# Appendix A. The oxygen-pressure boundary between metal and oxide deposition

## A.1 Premises and conventions

A film of a metal M, grown by atomic layer deposition (ALD), is exposed to a pulse that contains molecular oxygen. The film takes up or gives off oxygen through the reaction

$$\mathrm{M(s)}+\frac{y}{2}\,\mathrm{O_2(g)}\rightleftharpoons \mathrm{MO}_y\mathrm{(s)},\tag{A1}$$

where $y>0$ is the number of oxygen atoms per metal atom and need not be an integer. Amounts of substance are counted in moles, $R$ is the gas constant and $T$ the absolute temperature. The partial pressure of O₂ is $p$, the total pressure is $P$ and the standard pressure is $p^\circ$. The standard state of a solid is the pure solid at $T$ and $p^\circ$; that of a gas is the pure ideal gas at $T$ and $p^\circ$.

Let $g_{\mathrm M}^\circ$ and $g_{\mathrm{ox}}^\circ$ be the standard molar Gibbs energies of M and $\mathrm{MO}_y$, and $\mu^\circ$ the standard chemical potential of O₂. The standard Gibbs energy of formation is

$$\Delta G_f(T)=g_{\mathrm{ox}}^\circ-g_{\mathrm M}^\circ-\frac{y}{2}\,\mu^\circ .\tag{A2}$$

It is counted per mole of $\mathrm{MO}_y$, that is, per mole of metal atoms, and is taken at the temperature of the film. The enthalpy and entropy of formation are defined by the same difference, so that $\Delta G_f=\Delta H_f-T\Delta S_f$.

The derivation rests on six premises.

1. **Reservoir.** The gas stream holds $T$, $P$ and $p$ fixed during a pulse, and the film is at the same $T$ and $P$.
2. **Ideal gas.** The gas is an ideal mixture.
3. **Pure solids.** Metal and oxide are separate, unstrained phases of fixed composition. Neither dissolves the other, and the metal dissolves no oxygen.
4. **Fixed amount of metal.** The film contains $n$ moles of metal atoms, and none arrive or leave in the interval considered. The reactions that remove the precursor ligands have ended, and the film exchanges no element but oxygen with the gas.
5. **Bulk film.** The Gibbs energy of the film contains no surface or interface term.
6. **Standard-state solids.** The molar Gibbs energies of the solids at $P$ are set equal to their values at $p^\circ$.

Section A.7 replaces premises 5 and 6 and derives the resulting shifts of the boundary.

## A.2 Chemical potential of the oxygen

The chemical potential of a pure substance obeys $d\mu=-s\,dT+v\,dp$, where $s$ and $v$ are its molar entropy and volume. For an ideal gas $v=RT/p$. Integration at constant temperature from the standard pressure gives

$$\mu(T,p)=\mu^\circ(T)+\int_{p^\circ}^{p}\frac{RT}{p'}\,dp'=\mu^\circ(T)+RT\ln\frac{p}{p^\circ}.\tag{A3}$$

By premise 2, each component of the mixture has the chemical potential that the pure gas would have at the same temperature and at its partial pressure. Equation (A3) therefore holds for O₂ in a carrier gas, with $p$ the partial pressure. At fixed $T$, the chemical potential rises strictly with $p$ and takes every real value as $p$ runs over the positive numbers.

## A.3 The potential that governs the film

The film is open to oxygen, so its equilibrium condition has to be obtained from the entropy of film and reservoir together. Let $U$, $V$ and $S$ be the energy, volume and entropy of the film, and let $N$ be its oxygen content, counted in moles of O₂. The reservoir, marked by the subscript r, stays in internal equilibrium, and the amounts of its other components do not change. Its fundamental relation is

$$T\,dS_{\mathrm r}=dU_{\mathrm r}+P\,dV_{\mathrm r}-\mu\,dN_{\mathrm r}.\tag{A4}$$

Film and reservoir together are isolated, so $dU_{\mathrm r}=-dU$, $dV_{\mathrm r}=-dV$ and $dN_{\mathrm r}=-dN$. Inserting these relations and adding $T\,dS$ gives the change of the total entropy:

$$T\,dS_{\mathrm{tot}}=T\,dS-dU-P\,dV+\mu\,dN .\tag{A5}$$

Since $T$, $P$ and $\mu$ are constant by premise 1, the right-hand side is the differential of a single function:

$$T\,dS_{\mathrm{tot}}=-d\Phi,\qquad \Phi=G-\mu N,\tag{A6}$$

where $G=U-TS+PV$ is the Gibbs energy of the film. The second law requires $dS_{\mathrm{tot}}\ge 0$, so $\Phi$ cannot increase. A state of the film is called *stable* if every other state allowed by the premises has a higher $\Phi$.

Let $\xi$ be the amount of metal that has been converted to oxide, with $0\le\xi\le n$. By premises 3 and 4, the film consists of $n-\xi$ moles of metal and $\xi$ moles of oxide, and its oxygen content is $N=y\xi/2$. By premises 5 and 6, its Gibbs energy is the sum of these amounts multiplied by the standard molar Gibbs energies. Hence

$$\Phi(\xi)=(n-\xi)\,g_{\mathrm M}^\circ+\xi\,g_{\mathrm{ox}}^\circ-\frac{y}{2}\,\xi\,\mu=n\,g_{\mathrm M}^\circ+\xi\,\Delta_rG,\tag{A7}$$

where the slope $\Delta_rG=d\Phi/d\xi$ is the Gibbs energy of reaction (A1) under the conditions of the pulse. Substitution of (A3) and use of (A2) give

$$\Delta_rG=g_{\mathrm{ox}}^\circ-g_{\mathrm M}^\circ-\frac{y}{2}\,\mu=\Delta G_f-\frac{y}{2}\,RT\ln\frac{p}{p^\circ}.\tag{A8}$$

This slope does not depend on $\xi$, because the solids do not mix and the reservoir keeps $p$ fixed.

## A.4 The boundary

The right-hand side of (A8) falls strictly with $p$ and takes every real value, so it vanishes at one pressure, $p_{\mathrm{eq}}$. Setting it to zero gives $\ln(p_{\mathrm{eq}}/p^\circ)=2\Delta G_f/(yRT)$, or

$$p_{\mathrm{eq}}(T)=p^\circ\exp\!\left[\frac{2\,\Delta G_f(T)}{yRT}\right].\tag{A9}$$

A negative $\Delta G_f$ thus places the boundary below the standard pressure. Eliminating $\Delta G_f$ between (A8) and (A9) expresses the slope through the distance from the boundary:

$$\Delta_rG=-\frac{y}{2}\,RT\ln\frac{p}{p_{\mathrm{eq}}}.\tag{A10}$$

A linear function with nonzero slope has its minimum over a closed interval at one end of the interval. Applied to (A7), this leaves three cases.

- For $p<p_{\mathrm{eq}}$ the slope is positive. The minimum lies at $\xi=0$, and the metal is stable.
- For $p>p_{\mathrm{eq}}$ the slope is negative. The minimum lies at $\xi=n$, and the oxide is stable.
- For $p=p_{\mathrm{eq}}$ the slope vanishes. Every $\xi$ gives the same $\Phi$, and the two solids coexist in any proportion.

Under premises 1 to 6, the bulk metal is therefore stable against $\mathrm{MO}_y$ if and only if

$$\boxed{\;\frac{p}{p^\circ}<\exp\!\left[\frac{2\,\Delta G_f(T)}{yRT}\right]\;}\tag{A11}$$

and above this pressure an oxygen pulse favours the oxide film. The amount $n$ has dropped out, so the boundary of a bulk film does not depend on the number of cycles that have been deposited.

**Choice of formula unit.** An oxide written as $\mathrm M_m\mathrm O_k$ has $y=k/m$. One mole of it contains $m$ moles of metal atoms, so its Gibbs energy of formation is $\Delta G_f^{(m,k)}=m\,\Delta G_f$. The exponent in (A9) becomes

$$\frac{2\,\Delta G_f}{yRT}=\frac{2\,\Delta G_f^{(m,k)}}{kRT}.\tag{A12}$$

In both forms it equals the standard Gibbs energy of oxidation per mole of O₂, divided by $RT$.

**Choice of standard pressure.** If $p^\circ$ is replaced by $p^{\circ\prime}$, then by (A3) $\mu^\circ$ increases by $RT\ln(p^{\circ\prime}/p^\circ)$, while the solid terms stay fixed under premise 6. By (A2), $\Delta G_f$ decreases by $(y/2)RT\ln(p^{\circ\prime}/p^\circ)$. The exponential in (A9) is then multiplied by $p^\circ/p^{\circ\prime}$ and the prefactor by $p^{\circ\prime}/p^\circ$, so $p_{\mathrm{eq}}$ is unchanged.

## A.5 A metal with several oxides

Let the metal form several oxides $\mathrm{MO}_{y_i}$, each of which satisfies the premises, with formation energies $\Delta G_{f,i}$ and amounts $\xi_i$. The steps that led to (A7) now give

$$\Phi=n\,g_{\mathrm M}^\circ+\sum_i\xi_i\,\Delta_rG_i,\qquad \xi_i\ge0,\qquad \sum_i\xi_i\le n,\tag{A13}$$

where each $\Delta_rG_i$ has the form (A10) with its own boundary $p_{\mathrm{eq},i}$. If every $\Delta_rG_i$ is positive, any conversion raises $\Phi$. If one of them is negative, conversion to that oxide lowers $\Phi$. The metal is therefore stable if and only if

$$p<\min_i\,p_{\mathrm{eq},i}.\tag{A14}$$

Condition (A11) for any one oxide is necessary for the stability of the metal. It is also sufficient when that oxide has the lowest boundary.

Above the lowest boundary, (A13) is minimised by putting all the metal into the oxide with the most negative $\Delta_rG_i$. For two oxides with $y_2>y_1$, subtraction of their equations (A8) gives

$$\Delta_rG_2-\Delta_rG_1=-\frac{y_2-y_1}{2}\,RT\ln\frac{p}{p_{12}},\qquad p_{12}=p^\circ\exp\!\left[\frac{2(\Delta G_{f,2}-\Delta G_{f,1})}{(y_2-y_1)RT}\right].\tag{A15}$$

The oxide richer in oxygen has the lower $\Phi$ above $p_{12}$. Among these three solids, oxide 1 is stable in the interval $p_{\mathrm{eq},1}<p<p_{12}$, provided that the interval is not empty.

## A.6 Dependence on temperature

At fixed standard pressure, $d\Delta G_f/dT=-\Delta S_f$. The quotient rule then gives the Gibbs–Helmholtz relation,

$$\frac{d}{dT}\frac{\Delta G_f}{T}=\frac{-T\Delta S_f-\Delta G_f}{T^2}=-\frac{\Delta H_f}{T^2}.\tag{A16}$$

Differentiating the logarithm of (A9) and inserting (A16) yields

$$\frac{d\ln(p_{\mathrm{eq}}/p^\circ)}{dT}=-\frac{2\,\Delta H_f}{yRT^2}.\tag{A17}$$

For an exothermic oxidation, $\Delta H_f<0$, the boundary rises with temperature, and heating widens the range of pressures in which the metal is stable.

To obtain a closed form, we add a premise.

7. **Constant enthalpy and entropy.** The standard heat capacities of product and reactants in (A1) are equal, $\Delta C_p=0$, and neither solid changes phase in the temperature range considered.

Since $d\Delta H_f/dT=\Delta C_p$ and $d\Delta S_f/dT=\Delta C_p/T$, both quantities are then constant, and

$$\ln\frac{p_{\mathrm{eq}}}{p^\circ}=\frac{2\,\Delta H_f}{yR}\,\frac1T-\frac{2\,\Delta S_f}{yR}.\tag{A18}$$

The boundary is a straight line in the plane of $\ln p$ and $1/T$. It is crossed at fixed $p$ where (A8) vanishes, which is at the temperature

$$T_{\mathrm{eq}}(p)=\frac{\Delta H_f}{\Delta S_f+\frac{y}{2}R\ln(p/p^\circ)}.\tag{A19}$$

For $\Delta H_f<0$ this temperature is positive when the denominator is negative. Equation (A8) can then be written as $\Delta_rG=\Delta H_f\,(1-T/T_{\mathrm{eq}})$, so the oxide is stable below $T_{\mathrm{eq}}$ and the metal above it.

## A.7 Shifts from total pressure and from interfaces

Suppose that a term $\delta$, independent of $p$, is added to the difference in $\Phi$ between oxide and metal per mole of metal atoms. It enters (A8) in the same way as $\Delta G_f$, so the boundary moves to a pressure $p_{\mathrm{eq}}'$ given by

$$\ln\frac{p_{\mathrm{eq}}'}{p_{\mathrm{eq}}}=\frac{2\,\delta}{yRT}.\tag{A20}$$

**Total pressure.** Replace premise 6 by the premise that the solids are incompressible, with volumes $v_{\mathrm M}$ and $v_{\mathrm{ox}}$ per mole of metal atoms. Integration of $dg=v\,dP$ at constant temperature gives $g=g^\circ+v\,(P-p^\circ)$ for each solid, so $\delta=(v_{\mathrm{ox}}-v_{\mathrm M})(P-p^\circ)$. If $0<v_{\mathrm M}<v_{\mathrm{ox}}$ and $0<P\le p^\circ$, the first factor is smaller than $v_{\mathrm{ox}}$ and the second is smaller in magnitude than $p^\circ$. Hence

$$\left|\ln\frac{p_{\mathrm{eq}}'}{p_{\mathrm{eq}}}\right|<\frac{2\,v_{\mathrm{ox}}\,p^\circ}{yRT}.\tag{A21}$$

**Interfaces.** Replace premise 5 by the following model. The film is planar and continuous, covers an area $A$ of an inert substrate, and is either wholly metal or wholly oxide. In each state, the free surface and the interface with the substrate together add to $\Phi$ a constant amount per unit area. Let $\Delta\gamma$ be this amount for the oxide minus that for the metal, and let $d$ be the thickness of the film in its oxidised state. Then $n=Ad/v_{\mathrm{ox}}$, and the two states differ by

$$\frac{\Phi(n)-\Phi(0)}{A}=\frac{d}{v_{\mathrm{ox}}}\,\Delta_rG+\Delta\gamma .\tag{A22}$$

Division by $d/v_{\mathrm{ox}}$ identifies $\delta=\Delta\gamma\,v_{\mathrm{ox}}/d$, and (A20) gives

$$p_{\mathrm{eq}}'(d)=p_{\mathrm{eq}}\exp\!\left[\frac{2\,\Delta\gamma\,v_{\mathrm{ox}}}{yRT\,d}\right].\tag{A23}$$

A positive $\Delta\gamma$ extends the range of the metal to higher pressures, and a negative one narrows it. The exponent falls as $1/d$, so the bulk boundary (A9) is recovered as $d\to\infty$.

## A.8 Consequences for an ALD cycle

We return to premises 1 to 6. Combining (A6), (A7) and (A10) gives the rate of entropy production during a pulse:

$$\frac{dS_{\mathrm{tot}}}{dt}=\frac{y}{2}\,R\,\ln\!\left(\frac{p}{p_{\mathrm{eq}}}\right)\frac{d\xi}{dt}\ge0 .\tag{A24}$$

Above the boundary the amount of oxide cannot decrease, and below it that amount cannot increase. The premises contain no rate law, so (A24) fixes the direction of change and leaves open how much is converted in a pulse of given length. Metal that remains at the end of a pulse with $p>p_{\mathrm{eq}}$ is out of equilibrium with the gas. A purge whose residual oxygen pressure also exceeds $p_{\mathrm{eq}}$ cannot return oxide to metal.

A reducing step can be treated with the same boundary. Let the reservoir in this step hold fixed partial pressures of H₂ and H₂O, with the ratio $r=p_{\mathrm{H_2O}}/p_{\mathrm{H_2}}$, and let oxygen enter or leave the film through the interconversion of these two gases alone. The film retains no hydrogen. An uptake $dN$ then removes $2\,dN$ moles of H₂O from the reservoir and returns $2\,dN$ moles of H₂. The balance (A5) keeps its form, with $\mu$ replaced by $2(\mu_{\mathrm{H_2O}}-\mu_{\mathrm{H_2}})$.

Define an effective oxygen pressure $p_{\mathrm{eff}}$ by equating this combination to (A3). With the ideal-gas form for both gases, the definition reads

$$\mu^\circ+RT\ln\frac{p_{\mathrm{eff}}}{p^\circ}=2\left(\mu_{\mathrm{H_2O}}^\circ-\mu_{\mathrm{H_2}}^\circ\right)+2RT\ln r .\tag{A25}$$

The standard Gibbs energy of formation of water vapour is $\Delta G_w=\mu_{\mathrm{H_2O}}^\circ-\mu_{\mathrm{H_2}}^\circ-\tfrac12\mu^\circ$, so

$$p_{\mathrm{eff}}=p^\circ\,r^2\exp\!\left[\frac{2\,\Delta G_w}{RT}\right].\tag{A26}$$

Equations (A10) and (A11) apply with $p_{\mathrm{eff}}$ in place of $p$. Inserting (A26) into (A11) and taking the square root shows that the metal is stable against $\mathrm{MO}_y$ for

$$r<r_{\mathrm{eq}}=\exp\!\left[\frac{\Delta G_f/y-\Delta G_w}{RT}\right].\tag{A27}$$

The minimum of (A7) does not depend on the starting value of $\xi$. If the film reaches its stable state in every step, the phase at the end of a cycle is therefore set by the last step that exchanges oxygen with it.

## A.9 Numerical illustration: Cu against Cu₂O

Consider a model system with two solids, of compositions Cu and Cu₂O, and no other oxide. Here $m=2$, $k=1$ and $y=1/2$, and reaction (A1) reads

$$\mathrm{Cu}+\tfrac14\,\mathrm{O_2}\rightleftharpoons\mathrm{CuO_{1/2}}.$$

We adopt premises 1 to 7 with a standard pressure of 10⁵ Pa. As assumed parameters of the model, the formation enthalpy is −170 kJ/mol and the formation entropy is −75 J/(mol K), both per mole of Cu₂O. The results that follow rest on these parameters and belong to the model.

Per mole of copper atoms, $\Delta H_f$ is −85 kJ/mol and $\Delta S_f$ is −37.5 J/(mol K). At a deposition temperature of 500 K, $\Delta G_f$ is −66.25 kJ/mol. The exponent in (A9) is $4\Delta G_f/(RT)$, which equals −63.74, and the boundary lies at 2.07 × 10⁻²³ Pa. By (A12), raising the assumed enthalpy by 4.79 kJ per mole of Cu₂O would raise this pressure tenfold. The table gives the boundary at three temperatures; it rises with $T$, as (A17) requires.

| $T$ (K) | $\Delta G_f$ (kJ per mole of Cu) | $\log_{10}(p_{\mathrm{eq}}/p^\circ)$ | $p_{\mathrm{eq}}$ (Pa) |
|---|---|---|---|
| 400 | −70.00 | -36.6 | 2.73 × 10⁻³² |
| 500 | −66.25 | -27.7 | 2.07 × 10⁻²³ |
| 600 | −62.50 | -21.8 | 1.72 × 10⁻¹⁷ |

**Oxygen pulse and purge.** At 500 K, a pulse with an oxygen pressure of 10 Pa lies 23.7 decades above the boundary. Equation (A10) gives a reaction Gibbs energy of −56.7 kJ per mole of copper, so the pulse favours the oxide. A purge with a residual oxygen pressure of 10⁻⁶ Pa is still 16.7 decades above the boundary, with a reaction Gibbs energy of −39.9 kJ/mol. By (A19), the metal would become stable at this residual pressure above 943 K.

How far does heating close the gap between these two atmospheres and the boundary? The plot shows $p_{\mathrm{eq}}$ from (A18) against $T$, with $\Delta H_f$ held at −85 kJ/mol and $\Delta S_f$ at −37.5 J/(mol K); Cu₂O is stable above the curve and Cu below it. The boundary climbs steeply at first and then more slowly, reaching the purge pressure at 943 K, while the pulse at 10 Pa stays on the oxide side over the whole range shown.

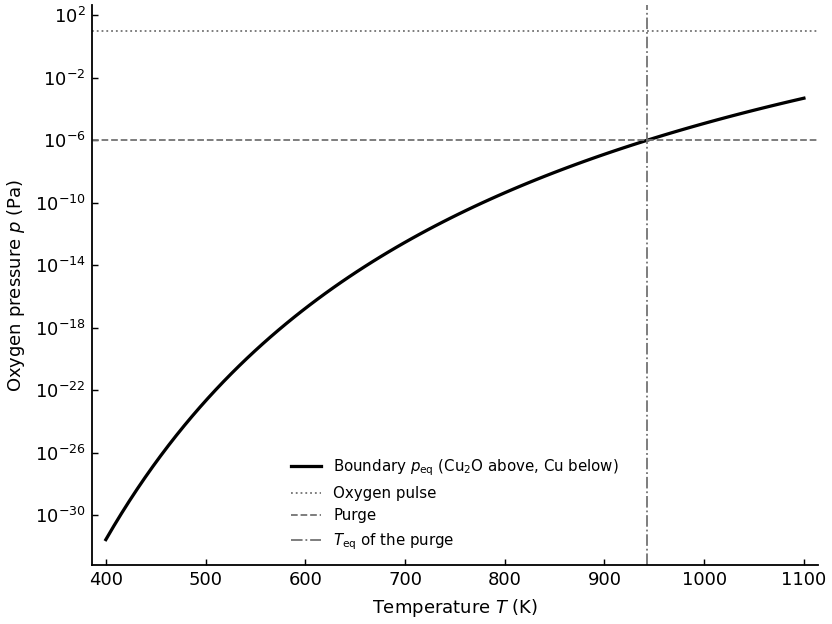

**Reducing step.** Let $\Delta G_w$ have the assumed value −220 kJ/mol at 500 K. The limiting ratio $r_{\mathrm{eq}}$ of (A27) is then 1.38 × 10⁹. A mixture with a water-to-hydrogen ratio of 0.01 has, by (A26), an effective oxygen pressure of 1.08 × 10⁻⁴⁵ Pa. This is below the boundary, and the reaction Gibbs energy is positive, 53.3 kJ/mol.

**Shifts of the boundary.** The compiled lattice constant $a$ of Cu₂O is 4.27014 Å (Rimmer 2014), and the model takes it to be independent of temperature. With four metal atoms in the cubic cuprite cell and $N_A$ the Avogadro constant, $v_{\mathrm{ox}}=N_Aa^3/4$, which is 11.7 cm³/mol. Assuming $v_{\mathrm M}<v_{\mathrm{ox}}$ and $P\le p^\circ$, the bound (A21) limits the change of $\ln p_{\mathrm{eq}}$ due to the total pressure to 0.0011. For an oxide thickness of 2 nm and an assumed $|\Delta\gamma|$ of 0.5 J/m², equation (A23) moves the boundary by a factor of 16.8, upward for positive $\Delta\gamma$ and downward for negative $\Delta\gamma$.

For either sign, the two shifts together are smaller than the distance of each of the three atmospheres from the boundary. At 500 K the model film is therefore stable as Cu₂O in the oxygen pulse and in the purge, and stable as Cu in the reducing step.